\section{Pixel aperture transfer function at the Nyquist frequency}
\label{app:aperture}

A pixel that responds uniformly over a width $w$ and repeats at a pitch $p$ averages the incident pattern over $w$ and samples the average at intervals $p$. The averaging fixes the modulation transfer function (MTF) of the aperture, and the sampling fixes the Nyquist frequency. This appendix derives the value of the first at the second,
\begin{equation}
T_{\mathrm N}=\frac{\sin(\pi w/2p)}{\pi w/2p},\qquad 0<w\le p ,
\label{eq:announce}
\end{equation}
which is $2/\pi$ for $w=p$ and tends to 1 as $w/p\to 0$. It then shows what a narrower aperture costs in aliasing and in signal.

\subsection{Premises and conventions}

The derivation uses four premises.
\begin{enumerate}
\item The expected signal $S$ of a pixel, in electrons and with its dark offset subtracted, is linear in the irradiance $E(x,y)$ at the sensor plane. The exposure time and the spectrum of the light are fixed.
\item The response is a constant $K$ inside a rectangle of width $w$ along $x$ and height $b$ along $y$, and zero outside it. Charge generated in one pixel is collected in that pixel, so there is no cross-talk.
\item All pixels are identical, and their centres along a row lie at $x_n=np$ with integer $n$.
\item The rectangles of neighbouring pixels do not overlap, so $0<w\le p$. The ratio $r=w/p$ is the linear fill, and full linear fill means $r=1$.
\end{enumerate}

Spatial frequency $f$ is counted in cycles per unit length. The modulation of a non-negative periodic quantity is its maximum minus its minimum, divided by their sum. The MTF is the modulation of the signal divided by the modulation of the irradiance. For this definition the signal is regarded as a function $S(x_0)$ of a continuous pixel position $x_0$. The values that the array delivers are the samples $S(np)$ of this function.

\subsection{Average over the aperture}

Let the irradiance vary sinusoidally along the row,
\begin{equation}
E(x)=E_0\left[1+m\cos(2\pi f x+\varphi)\right],\qquad 0<m\le 1,\quad f>0 .
\label{eq:input}
\end{equation}
Its maximum is $E_0(1+m)$ and its minimum is $E_0(1-m)$, so its modulation is $m$. By the first two premises, a pixel centred at $x_0$ gives
\begin{equation}
S(x_0)=K b\int_{x_0-w/2}^{x_0+w/2}E(x)\,dx ,
\label{eq:signal}
\end{equation}
where the integral over $y$ has produced the factor $b$. The constant part of $E$ contributes $KbE_0w$. The oscillating part requires
\begin{equation}
\int_{x_0-w/2}^{x_0+w/2}\cos(2\pi f x+\varphi)\,dx
=\frac{\sin(\theta+\pi f w)-\sin(\theta-\pi f w)}{2\pi f},
\qquad \theta=2\pi f x_0+\varphi .
\end{equation}
The identity $\sin(\theta+\delta)-\sin(\theta-\delta)=2\cos\theta\,\sin\delta$ with $\delta=\pi f w$ turns the right-hand side into $\cos\theta\,\sin(\pi f w)/(\pi f)$. Taking out the factor $w$ gives
\begin{equation}
S(x_0)=KE_0wb\left[1+m\,\frac{\sin(\pi f w)}{\pi f w}\,\cos(2\pi f x_0+\varphi)\right].
\label{eq:output}
\end{equation}

The signal has the same frequency as the irradiance. As $x_0$ runs through one period, the cosine takes all values from $-1$ to $1$, so the modulation of $S$ is $m\,|\sin(\pi f w)/(\pi f w)|$. Division by $m$ yields the aperture MTF,
\begin{equation}
T(f)=\left|\frac{\sin(\pi f w)}{\pi f w}\right| ,\qquad T(0)=1,
\label{eq:mtf}
\end{equation}
where the value at zero frequency is the limit $f\to0$. The pitch does not appear in Eq.~\eqref{eq:mtf}; it enters through the sampling.

\subsection{The Nyquist frequency of the row}

At the pixel centres the cosine in Eq.~\eqref{eq:output} becomes $\cos(2\pi f n p+\varphi)$. For any integer $k$,
\begin{equation}
\cos\!\left[2\pi\left(f-\frac{k}{p}\right)np+\varphi\right]
=\cos(2\pi f n p+\varphi-2\pi k n)=\cos(2\pi f n p+\varphi),
\label{eq:fold}
\end{equation}
because $kn$ is an integer. The samples therefore do not distinguish $f$ from $f-k/p$. If $k$ is the integer nearest to $fp$, then $|f-k/p|\le 1/(2p)$. Since a negative frequency in a cosine is equivalent to a positive one with the sign of the phase reversed, every pattern has the same sampled cosine as one with a frequency between 0 and
\begin{equation}
f_{\mathrm N}=\frac{1}{2p}.
\label{eq:nyquist}
\end{equation}

Within this interval the frequency is unique. The samples $s_n=\cos(2\pi f n p+\varphi)$ obey
\begin{equation}
s_{n+1}+s_{n-1}=2\cos(2\pi f p)\,s_n ,
\end{equation}
so any sample that is not zero, together with its two neighbours, determines $\cos(2\pi f p)$. For $0\le f\le f_{\mathrm N}$ the argument runs from 0 to $\pi$, where the cosine is one-to-one, and $f$ follows. Thus $f_{\mathrm N}$ is the upper end of the band in which samples that are not all zero fix the frequency. A component with $f>f_{\mathrm N}$ appears at the lower frequency $|f-k/p|$; this is aliasing.

\subsection{Transfer at the Nyquist frequency}

Inserting Eq.~\eqref{eq:nyquist} into Eq.~\eqref{eq:mtf} gives $\pi f_{\mathrm N}w=\pi w/(2p)=\pi r/2$. Because $0<r\le1$, this angle lies between 0 and $\pi/2$, its sine is positive, and the modulus can be dropped:
\begin{equation}
T_{\mathrm N}(r)=\frac{\sin(\pi r/2)}{\pi r/2}.
\label{eq:tn}
\end{equation}
For full linear fill,
\begin{equation}
T_{\mathrm N}(1)=\frac{\sin(\pi/2)}{\pi/2}=\frac{2}{\pi}.
\label{eq:full}
\end{equation}
This value has a direct reading. At $f_{\mathrm N}$ one period spans two pixels. A full-fill pixel centred on a crest covers exactly the positive half-wave, and the mean of a half-wave is $2/\pi$ of its peak.

The dependence on $r$ follows from $g(u)=\sin u/u$, whose derivative is
\begin{equation}
g'(u)=\frac{u\cos u-\sin u}{u^2}.
\end{equation}
The numerator vanishes at $u=0$ and has the derivative $-u\sin u$, which is negative for $0<u<\pi$. The numerator is therefore negative there, and
\begin{equation}
g'(u)<0\qquad\text{for } 0<u<\pi .
\label{eq:mono}
\end{equation}
With $u=\pi r/2$ this shows that $T_{\mathrm N}$ rises steadily as $r$ falls from 1.

The limit and the rate of approach follow from $\cos t\le1$. Integrating this inequality from zero three times gives, in turn, $\sin t\le t$, then $1-\cos t\le t^2/2$, and finally $u-\sin u\le u^3/6$ for $u\ge0$. Division of the last inequality by $u$ and the substitution $u=\pi r/2$ lead to
\begin{equation}
1-\frac{\pi^2r^2}{24}\le T_{\mathrm N}(r)<1 .
\label{eq:bound}
\end{equation}
The upper bound holds because $g$ decreases from its limit 1 at $u=0$. Both bounds meet as $r\to0$, so $T_{\mathrm N}\to1$.

\subsection{Phase of the samples}

At $f_{\mathrm N}$ the sampled cosine is $\cos(\pi n+\varphi)=(-1)^n\cos\varphi$. The contrast between two neighbouring pixels is then
\begin{equation}
D(\varphi)=\frac{S(0)-S(p)}{S(0)+S(p)}=m\,T_{\mathrm N}\cos\varphi .
\label{eq:contrast}
\end{equation}
Its magnitude is $mT_{\mathrm N}$ when the crests fall on pixel centres, and it vanishes when they fall midway between them. A single exposure with unknown phase therefore does not determine $T_{\mathrm N}$. Averaging $|D|$ over uniformly distributed phases does not give $mT_{\mathrm N}$ either, because the mean of $|\cos\varphi|$ is $2/\pi$; for full fill the average is $4m/\pi^2$.

A second exposure removes the ambiguity. Moving the pattern by $p/2$ towards smaller $x$ replaces $x$ by $x+p/2$ in Eq.~\eqref{eq:input} and adds $2\pi f_{\mathrm N}p/2=\pi/2$ to the phase. The new contrast is $-mT_{\mathrm N}\sin\varphi$, and
\begin{equation}
\sqrt{D(\varphi)^2+D(\varphi+\pi/2)^2}=m\,T_{\mathrm N}
\label{eq:quadrature}
\end{equation}
for every $\varphi$.

\subsection{Patterns in other directions}

For a pattern $E_0[1+m\cos(2\pi f_xx+2\pi f_yy+\varphi)]$ the cosine is the real part of a product of one exponential in $x$ and one in $y$. The average over a rectangle centred at the origin factorises accordingly. Each factor is the average of $e^{2\pi i f_x x}$ over $w$, or of $e^{2\pi i f_y y}$ over $b$, and the integral leading to Eq.~\eqref{eq:output} gives both. Hence
\begin{equation}
T(f_x,f_y)=\left|\frac{\sin(\pi f_xw)}{\pi f_xw}\,\frac{\sin(\pi f_yb)}{\pi f_yb}\right| .
\label{eq:twod}
\end{equation}
Take a square pixel with $w=b=p$ and the same pitch in both directions. At the corner $f_x=f_y=f_{\mathrm N}$ of the band the transfer is $(2/\pi)^2=4/\pi^2$. A diagonal pattern whose frequency along its own direction is $f_{\mathrm N}$ has instead $f_x=f_y=f_{\mathrm N}/\sqrt2$, and its transfer is
\begin{equation}
\frac{8}{\pi^2}\sin^2\!\left(\frac{\pi}{2\sqrt2}\right)=0.651.
\end{equation}
The value $2/\pi$ thus belongs to patterns that vary along a row or along a column.

\subsection{The cost of a narrow aperture}

\paragraph{Aliasing of a single component.}
A component with $f_{\mathrm N}<f<1/p$ appears at $1/p-f$, by Eq.~\eqref{eq:fold} with $k=1$. Its transfer is $g(\pi f w)$, with an argument below $\pi$ because $fw<w/p\le1$. By Eq.~\eqref{eq:mono} this transfer rises when $w$ falls at fixed $f$. Every component in this band is therefore aliased with greater modulation by a narrower aperture. At $f=1/p$ the full-fill aperture has zero transfer, whereas an aperture with $r<1$ passes the fraction $\sin(\pi r)/(\pi r)>0$ and turns it into a uniform offset of the samples.

\paragraph{Aliasing summed over frequency.}
Above $1/p$ the transfer has zeros whose positions depend on $w$, so a comparison there needs a sum over components. Consider a set of patterns of equal modulation $m$, with frequencies spread evenly from 0 to $F$ and phases spread evenly over a full turn. The mean square of the oscillating part of $S/(KE_0wb)$ is $m^2T(f)^2/2$ for each frequency. The share of the summed mean square that comes from frequencies above $f_{\mathrm N}$ is, for $F\to\infty$,
\begin{equation}
Q(r)=\frac{\int_{f_{\mathrm N}}^{\infty}T(f)^2\,df}{\int_{0}^{\infty}T(f)^2\,df}
=\frac{\int_{\pi r/2}^{\infty}u^{-2}\sin^2u\,du}{\int_0^{\infty}u^{-2}\sin^2u\,du},
\label{eq:qdef}
\end{equation}
where $u=\pi f w$. Integration by parts gives, for $a>0$,
\begin{equation}
\int_a^\infty\frac{\sin^2u}{u^2}\,du
=\frac{\sin^2a}{a}+\int_a^\infty\frac{\sin 2u}{u}\,du
=\frac{\sin^2a}{a}+\frac{\pi}{2}-\mathrm{Si}(2a),
\label{eq:parts}
\end{equation}
with the sine integral $\mathrm{Si}(z)=\int_0^z t^{-1}\sin t\,dt$ and its limit $\mathrm{Si}(\infty)=\pi/2$. Letting $a\to0$ shows that the denominator of Eq.~\eqref{eq:qdef} is $\pi/2$. With $a=\pi r/2$ in the numerator,
\begin{equation}
Q(r)=1-\frac{2}{\pi}\,\mathrm{Si}(\pi r)+\frac{4}{\pi^2r}\sin^2\!\left(\frac{\pi r}{2}\right).
\label{eq:q}
\end{equation}
The integrand in the numerator of Eq.~\eqref{eq:qdef} is non-negative, and it is positive at the lower limit $\pi r/2$ for $0<r\le1$. Lowering $r$ extends the range of integration and so increases $Q$. In the limit $r\to0$ the share tends to 1. For this set of patterns, the gain in $T_{\mathrm N}$ is bought with a larger aliased share.

\paragraph{Signal.}
The MTF is a ratio, and its rise does not mean a larger signal swing. By Eqs.~\eqref{eq:output} and \eqref{eq:tn} the amplitude at $f_{\mathrm N}$, in electrons, is
\begin{equation}
A_{\mathrm N}=KE_0wb\,m\,T_{\mathrm N}=KE_0b\,m\,\frac{2p}{\pi}\sin\!\left(\frac{\pi r}{2}\right).
\label{eq:amp}
\end{equation}
At fixed irradiance, height and pitch this increases with $r$ up to $r=1$, since its derivative is proportional to $\cos(\pi r/2)$. A narrower aperture reduces the mean signal in proportion to $r$, and it reduces the amplitude by a smaller factor. The quotient rises while both of its parts fall.

How much transfer at the Nyquist frequency does a narrower aperture gain, and what does it cost in aliasing and in signal? The figure shows $T_{\mathrm N}$, the aliased share $Q$ for the set of patterns above, and the amplitude $A_{\mathrm N}$ relative to its full-fill value, all against $r$ at fixed irradiance, modulation, height and pitch. As $r$ falls from 1, the transfer rises from 0.637 towards 1, while the aliased share climbs from 0.226 towards 1 and the amplitude drops towards zero.

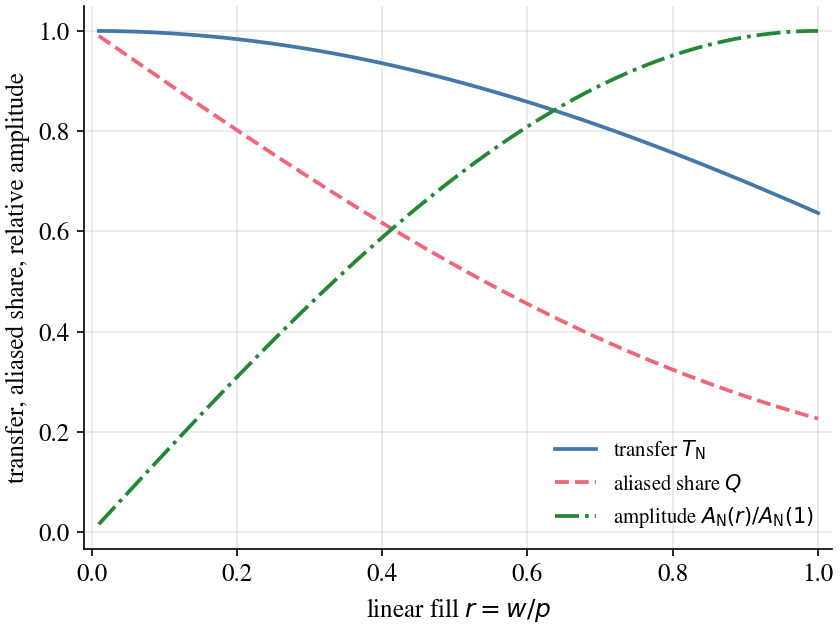

\subsection{Illustration: a back-illuminated pixel with full fill}

Consider a back-illuminated silicon pixel with a pitch of 0.7~$\mu$m and full linear fill, so that $w=p$, under the premises above. Equation~\eqref{eq:nyquist} gives
\begin{equation}
f_{\mathrm N}=\frac{1}{2p}=714\ \text{cycles per mm},
\end{equation}
and Eq.~\eqref{eq:full} gives $T_{\mathrm N}=2/\pi=0.637$.

Let a pattern at this frequency have the modulation $m=0.5$, and let the mean signal be an assumed 400 electrons. With crests on the centres of the even-numbered pixels, Eq.~\eqref{eq:output} predicts 527 electrons in the even pixels and 273 electrons in the odd ones. Their contrast is 0.318, which is $mT_{\mathrm N}$. After the pattern has moved by half a pitch, all pixels hold 400 electrons, in accordance with Eq.~\eqref{eq:contrast}.

For comparison, let the width of the aperture be reduced to an assumed 0.35~$\mu$m, with pitch, height and irradiance unchanged. Let a second pattern have a frequency of 1000 cycles per mm. This lies between $f_{\mathrm N}$ and $1/p$, so the pattern appears at $1/p-f=429$ cycles per mm in both cases. The equations above give the following values for the two model apertures.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $w=p$ & $w=0.35\ \mu$m \\
\hline
Transfer $T_{\mathrm N}$ at $f_{\mathrm N}$ & 0.637 & 0.900 \\
Mean signal (electrons) & 400 & 200 \\
Amplitude $A_{\mathrm N}$ (electrons) & 127 & 90.0 \\
Transfer of the aliased pattern & 0.368 & 0.810 \\
Aliased share $Q$ & 0.226 & 0.533 \\
\hline
\end{tabular}
\end{center}

The narrower aperture has the higher transfer at the Nyquist frequency. It also has the smaller amplitude in electrons, the stronger alias of the second pattern and the larger aliased share. For the full-fill pixel, the aperture passes the fraction $2/\pi$ of the modulation at 714 cycles per mm.